\section*{Threshold angle of redistribution-driven ripples}

\subsection*{Statement}

A parallel ion beam strikes a nearly plane solid surface at angle $\theta$ from the mean surface normal, with $0\le\theta<\pi/2$. Each ion moves surface atoms along the projection of its direction onto the local surface, by a distance proportional to the sine of the local incidence angle. No material is removed or added. To first order in the slopes, the height $h(x,y,t)$ then obeys
\begin{equation}
\frac{\partial h}{\partial t}=S_x\frac{\partial^2h}{\partial x^2}+S_y\frac{\partial^2h}{\partial y^2}-B\nabla^4h,
\label{eq:main}
\end{equation}
\begin{equation}
S_x=D\cos2\theta,\qquad S_y=D\cos^2\theta,\qquad D=F\Omega\mu .
\label{eq:coeff}
\end{equation}
Here $x$ runs along the beam projection and $y$ across it. $F$ is the ion flux through a plane perpendicular to the beam, $\Omega$ the volume per atom of the solid, $\mu$ the displacement strength defined below, and $B>0$ the coefficient of an additional short-wavelength smoothing.

The parallel coefficient $S_x$ changes sign at $\theta_c=\pi/4$, that is, at 45$^\circ$. For $\theta\le\theta_c$ every periodic perturbation decays. For $\theta>\theta_c$ perturbations with wavevector along the beam projection and sufficiently long wavelength grow, and the fastest-growing of all periodic perturbations has this direction and the wavelength
\begin{equation}
\lambda_*=2\pi\sqrt{\frac{2B}{-D\cos2\theta}} .
\label{eq:lambda}
\end{equation}
The crests of these ripples are perpendicular to the beam projection.

The plot below shows the two coefficients of \eqref{eq:coeff}, each divided by $D$, against the incidence angle. They are equal at normal incidence, but $S_x$ falls through zero at 45$^\circ$, whereas $S_y$ remains positive for all $\theta<\pi/2$.

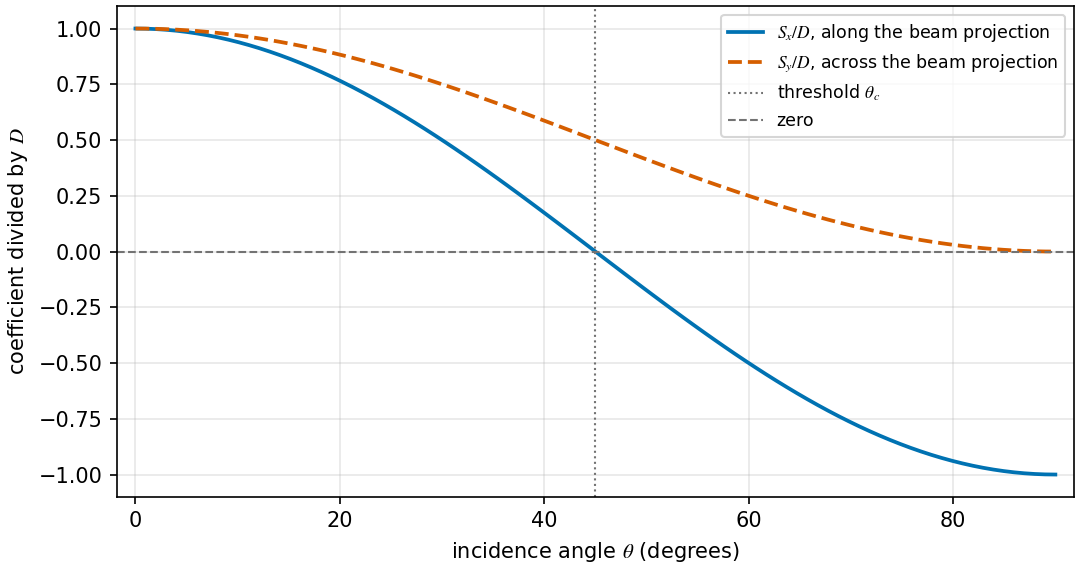

\subsection*{Premises and conventions}

\begin{enumerate}
\item The mean surface is the plane $z=0$, the solid lies below it, and $h$ is single-valued. The beam direction is $\mathbf e=(\sin\theta,0,-\cos\theta)$, so the ions travel towards $+x$ and downwards.
\item The slopes $p=\partial h/\partial x$ and $q=\partial h/\partial y$ are small, and $p>-\cot\theta$ everywhere when $\theta>0$. Reflected ions are ignored.
\item An ion arriving at local incidence angle $\alpha$ moves $N_d$ atoms, each by the distance $d\sin\alpha$ along the projected beam direction. The product $\mu=N_dd$ is a length independent of $\alpha$.
\item The displacements and the region disturbed by one ion are small compared with the lateral scale of the relief. The response therefore depends on the local surface orientation.
\item The atomic volume $\Omega$ is constant. Sputtering, deposition and ion retention are set to zero.
\item A further volume-conserving process contributes $-B\nabla^4h$, with $B$ independent of direction and of $\theta$.
\end{enumerate}

Premise 2 excludes shadowing. Going back along an ion path by a horizontal distance $s$ raises the path by $s\cot\theta$. Over the same distance the surface rises by less than $s\cot\theta$, because $-p<\cot\theta$. The path therefore stays above the surface until its point of arrival. At $\theta=0$ the paths are vertical and meet a single-valued surface once.

\subsection*{Proof, step 1: local incidence}

The upward unit normal of the surface is
\begin{equation}
\mathbf n=\frac{(-p,-q,1)}{\sqrt g},\qquad g=1+p^2+q^2 .
\end{equation}
The local incidence angle $\alpha$ lies between $\mathbf n$ and the reversed beam direction $-\mathbf e$. Hence
\begin{equation}
\cos\alpha=-\mathbf e\cdot\mathbf n=\frac{\cos\theta+p\sin\theta}{\sqrt g}.
\label{eq:cosa}
\end{equation}
A surface that rises towards $+x$ faces the beam more directly, which is why $p$ enters with a plus sign.

The projection of $\mathbf e$ onto the tangent plane is obtained by removing its normal component:
\begin{equation}
\mathbf t=\mathbf e-(\mathbf e\cdot\mathbf n)\mathbf n=\mathbf e+\cos\alpha\,\mathbf n .
\end{equation}
Its squared length is $1-2\cos^2\alpha+\cos^2\alpha=\sin^2\alpha$. The vector $\mathbf t$ thus has the direction and the sine factor required by premise 3, and the displacement of each moved atom is $d\,\mathbf t$.

\subsection*{Proof, step 2: surface current}

An area element $dA$ of the actual surface presents the area $\cos\alpha\,dA$ to the beam. It receives $F\cos\alpha\,dA$ ions per unit time, and $N_dF\cos\alpha\,dA$ atoms are moved there.

Consider a short line of length $d\ell$ in the surface, with unit vector $\mathbf u$ tangent to the surface and perpendicular to the line. An atom displaced by $d\,\mathbf t$ crosses the line if it starts within a strip of area $d\,(\mathbf t\cdot\mathbf u)\,d\ell$ on the upstream side. A negative product means a crossing in the opposite sense. Multiplying the strip area by the rate of moved atoms per area gives the number of crossings per unit time as $\mathbf K\cdot\mathbf u\,d\ell$, with
\begin{equation}
\mathbf K=F\mu\cos\alpha\,\mathbf t .
\label{eq:K}
\end{equation}
This current contains two angular factors: $\cos\alpha$ from the number of arriving ions and $\sin\alpha$, the length of $\mathbf t$, from the displacement.

\subsection*{Proof, step 3: conservation of volume}

The evolution of $h$ requires the current across vertical planes, counted per unit horizontal length. Let $\mathbf r_x=(1,0,p)$ and $\mathbf r_y=(0,1,q)$ be the tangent vectors belonging to the coordinates $x$ and $y$. Since $\mathbf K$ is tangent to the surface, it can be written as $\mathbf K=K_x\mathbf r_x+K_y\mathbf r_y$, where $K_x$ and $K_y$ are its horizontal Cartesian components.

A vertical plane of constant $x$ cuts the surface along $\mathbf r_y\,dy$. The number of atoms crossing this line per unit time is the area of the parallelogram spanned by $\mathbf K$ and $\mathbf r_y\,dy$, with the sign of $K_x$. The part of $\mathbf K$ along $\mathbf r_y$ contributes nothing, and $|\mathbf r_x\times\mathbf r_y|=\sqrt g$. The current per horizontal length is therefore $j_x=\sqrt g\,K_x$. The same argument for a plane of constant $y$ gives $j_y=\sqrt g\,K_y$.

The solid volume above a fixed horizontal region changes by $\Omega$ for each atom that enters or leaves across its boundary. The divergence theorem, applied to an arbitrary region, gives
\begin{equation}
\frac{\partial h}{\partial t}=-\Omega\left(\frac{\partial j_x}{\partial x}+\frac{\partial j_y}{\partial y}\right).
\label{eq:cons}
\end{equation}
Inserting \eqref{eq:cosa} and the components of $\mathbf t$ into \eqref{eq:K} yields
\begin{equation}
j_x=F\mu\,(\cos\theta+p\sin\theta)\left[\sin\theta-\frac{p(\cos\theta+p\sin\theta)}{g}\right],
\label{eq:jx}
\end{equation}
\begin{equation}
j_y=-F\mu\,\frac{q(\cos\theta+p\sin\theta)^2}{g}.
\label{eq:jy}
\end{equation}

\subsection*{Proof, step 4: small slopes}

The quantity $g$ differs from 1 by terms of second order in the slopes. To first order, \eqref{eq:jx} becomes
\begin{align}
j_x&=F\mu(\cos\theta+p\sin\theta)(\sin\theta-p\cos\theta)\nonumber\\
&=F\mu\left[\sin\theta\cos\theta+p(\sin^2\theta-\cos^2\theta)\right]\nonumber\\
&=F\mu\left[\tfrac12\sin2\theta-p\cos2\theta\right],
\label{eq:jxlin}
\end{align}
where the product $p^2$ was dropped in the second line. Equation \eqref{eq:jy} becomes
\begin{equation}
j_y=-F\mu\,q\cos^2\theta .
\label{eq:jylin}
\end{equation}
The constant part of $j_x$ carries material along the surface without changing its shape, because its divergence is zero. Substitution of the remaining parts into \eqref{eq:cons}, with $p=\partial h/\partial x$ and $q=\partial h/\partial y$, gives
\begin{equation}
\frac{\partial h}{\partial t}=F\Omega\mu\left(\cos2\theta\,\frac{\partial^2h}{\partial x^2}+\cos^2\theta\,\frac{\partial^2h}{\partial y^2}\right).
\end{equation}
Adding the process of premise 6 produces \eqref{eq:main} with the coefficients \eqref{eq:coeff}.

The second line of \eqref{eq:jxlin} separates two effects of a positive slope. The displacement vector shortens, which contributes $-p\cos^2\theta$ and carries less material uphill. The number of arriving ions increases, which contributes $+p\sin^2\theta$ and carries more material uphill. The first effect smooths the surface and the second roughens it. They balance when $\sin^2\theta=\cos^2\theta$, hence at $\theta=\pi/4$.

\subsection*{Proof, step 5: growth of periodic perturbations}

Insert $h=A(t)\cos(k_xx+k_yy)$ into \eqref{eq:main}. Each second derivative gives a factor $-k_x^2$ or $-k_y^2$, and $\nabla^4$ gives $(k_x^2+k_y^2)^2$. The amplitude obeys $dA/dt=RA$ with
\begin{equation}
R=-S_xk_x^2-S_yk_y^2-B(k_x^2+k_y^2)^2 .
\label{eq:R}
\end{equation}
Positive $R$ means exponential growth and negative $R$ means decay.

For $0\le\theta\le\pi/4$ one has $S_x\ge0$ and $S_y>0$. All three terms of \eqref{eq:R} are then non-positive, and the last is negative for every nonzero wavevector. Every periodic perturbation decays, including at the threshold itself.

For $\pi/4<\theta<\pi/2$ one has $S_x<0$. Write $k_x=k\cos\psi$ and $k_y=k\sin\psi$. The identity $\cos^2\theta-\cos2\theta=\sin^2\theta$ gives $S_y=S_x+D\sin^2\theta$, so that
\begin{equation}
R=-S_xk^2-D\sin^2\theta\,\sin^2\psi\,k^2-Bk^4 .
\end{equation}
At fixed $k$ the largest rate occurs at $\sin\psi=0$, where the wavevector is parallel to the beam projection. For this direction, completing the square gives
\begin{equation}
R=\frac{S_x^2}{4B}-B\left(k^2-\frac{|S_x|}{2B}\right)^2 .
\end{equation}
The maximum lies at
\begin{equation}
k_*=\sqrt{\frac{|S_x|}{2B}},\qquad R_*=\frac{S_x^2}{4B}.
\label{eq:max}
\end{equation}
With $|S_x|=-D\cos2\theta$ and $\lambda_*=2\pi/k_*$ this is \eqref{eq:lambda}. Since $R_*>0$ for every angle between $\pi/4$ and $\pi/2$, the threshold statement is proved.

\subsection*{Consequences}

\paragraph{Threshold of a given wavelength.} A perturbation with wavevector along $x$ and wavelength $\lambda$ grows if $-S_x>B(2\pi/\lambda)^2$. When $4\pi^2B<D\lambda^2$, its own threshold is
\begin{equation}
\theta_\lambda=\frac12\arccos\left(-\frac{4\pi^2B}{D\lambda^2}\right).
\label{eq:thlam}
\end{equation}
The argument is negative, so $\theta_\lambda>\pi/4$. It tends to zero for long wavelengths, and $\theta_\lambda$ then tends to $\pi/4$. The value $\pi/4$ is thus the lower limit of the thresholds of the individual wavelengths. When $4\pi^2B\ge D\lambda^2$, the perturbation does not grow at any angle below $\pi/2$.

\paragraph{Relief that depends on $x$ alone.} Set $q=0$ and $p=\tan\varphi$. Then $\alpha=\theta-\varphi$, and \eqref{eq:jx} reduces without a small-slope expansion to
\begin{equation}
j_x=\frac{F\mu}{2}\sin2(\theta-\varphi).
\label{eq:exactj}
\end{equation}
Using $\partial\varphi/\partial x=(\partial^2h/\partial x^2)/(1+p^2)$ in \eqref{eq:cons}, one obtains the redistribution part of the motion,
\begin{equation}
\left.\frac{\partial h}{\partial t}\right|_{\mathrm{red}}=D\,\frac{\cos2(\theta-\varphi)}{1+p^2}\,\frac{\partial^2h}{\partial x^2}.
\label{eq:exacth}
\end{equation}
The sign of the local smoothing coefficient is set by the local incidence angle. For $0\le\alpha<\pi/2$ the coefficient is positive where $\alpha<\pi/4$ and negative where $\alpha>\pi/4$.

\paragraph{Dependence on the displacement law.} Let the total displacement length per ion be a general differentiable function $m(\alpha)$ instead of $\mu\sin\alpha$. For relief that depends on $x$ alone, the current is $Fm(\alpha)\cos\alpha$ with $\alpha=\theta-\varphi$, and the same steps give
\begin{equation}
S_x=F\Omega\,\frac{d}{d\theta}\left[m(\theta)\cos\theta\right].
\end{equation}
The threshold $\pi/4$ follows from $m\propto\sin\theta$ together with the arrival factor $\cos\theta$. Omitting the arrival factor would give $S_x=D\cos\theta$, which is positive for all $\theta<\pi/2$ and has no threshold.

\paragraph{Choice of flux.} If the flux $J=F\cos\theta$ per area of the mean surface is specified, then $S_x=J\Omega\mu\cos2\theta/\cos\theta$. The denominator is positive below $\pi/2$, so the threshold is unchanged.

\subsection*{Numerical illustration: facets of an amorphous carbon mask}

Consider a model amorphous carbon mask under low-energy argon ions that travel along the wafer normal. A plane facet tilted by $\theta$ from the wafer plane receives them at incidence angle $\theta$. Two facets, tilted by 30$^\circ$ and 60$^\circ$, are compared. Each is treated as an unbounded plane, and its erosion is set to zero.

All material and beam parameters are assumed:
\begin{itemize}
\item ion flux through the wafer plane, $F=$ 10¹⁵~cm$^{-2}$\,s$^{-1}$;
\item atomic density, $1/\Omega=$ 10²³~cm$^{-3}$;
\item number of atoms moved per ion, $N_d=$ 100;
\item displacement scale, $d=$ 0.2~nm;
\item smoothing coefficient, $B=$ 10~nm$^4$\,s$^{-1}$.
\end{itemize}
The displacement strength is $\mu=N_dd=$ 20~nm, and \eqref{eq:coeff} gives $D=$ 2~nm$^2$\,s$^{-1}$.

On the steeper facet, \eqref{eq:lambda} gives the wavelength $\lambda_*=$ 28.1~nm. By \eqref{eq:max}, its amplitude grows by a factor $\mathrm e$ in $1/R_*=$ 40~s. A perturbation with this wavelength, wavevector along the beam projection and initial amplitude 0.1~nm is now followed on both facets for 60~s. Equation \eqref{eq:R} gives its rate $R$, and the final amplitude is the initial one multiplied by $\exp(Rt)$.

\begin{center}
\begin{tabular}{lcc}
\hline
Facet tilt & 30$^\circ$ & 60$^\circ$\\
\hline
$S_x$ (nm$^2$\,s$^{-1}$) & 1 & −1\\
$S_y$ (nm$^2$\,s$^{-1}$) & 1.50 & 0.500\\
$R$ (s$^{-1}$) & −0.0750 & 0.0250\\
Final amplitude (nm) & 0.00111 & 0.448\\
\hline
\end{tabular}
\end{center}

The perturbation decays on the facet below the threshold and grows on the facet above it. On the steeper facet the largest final slope is $k_*A=$ 0.100. The smallest local incidence angle is then 54.3$^\circ$, still above $\pi/4$. By \eqref{eq:exacth}, the redistribution coefficient is therefore negative at every point of this relief.

For a perturbation of wavelength 50~nm, \eqref{eq:thlam} gives the growth threshold $\theta_\lambda=$ 47.3$^\circ$. This angle depends on the assumed $B$ and $D$, whereas the long-wavelength limit of 45$^\circ$ follows from the angular factors alone.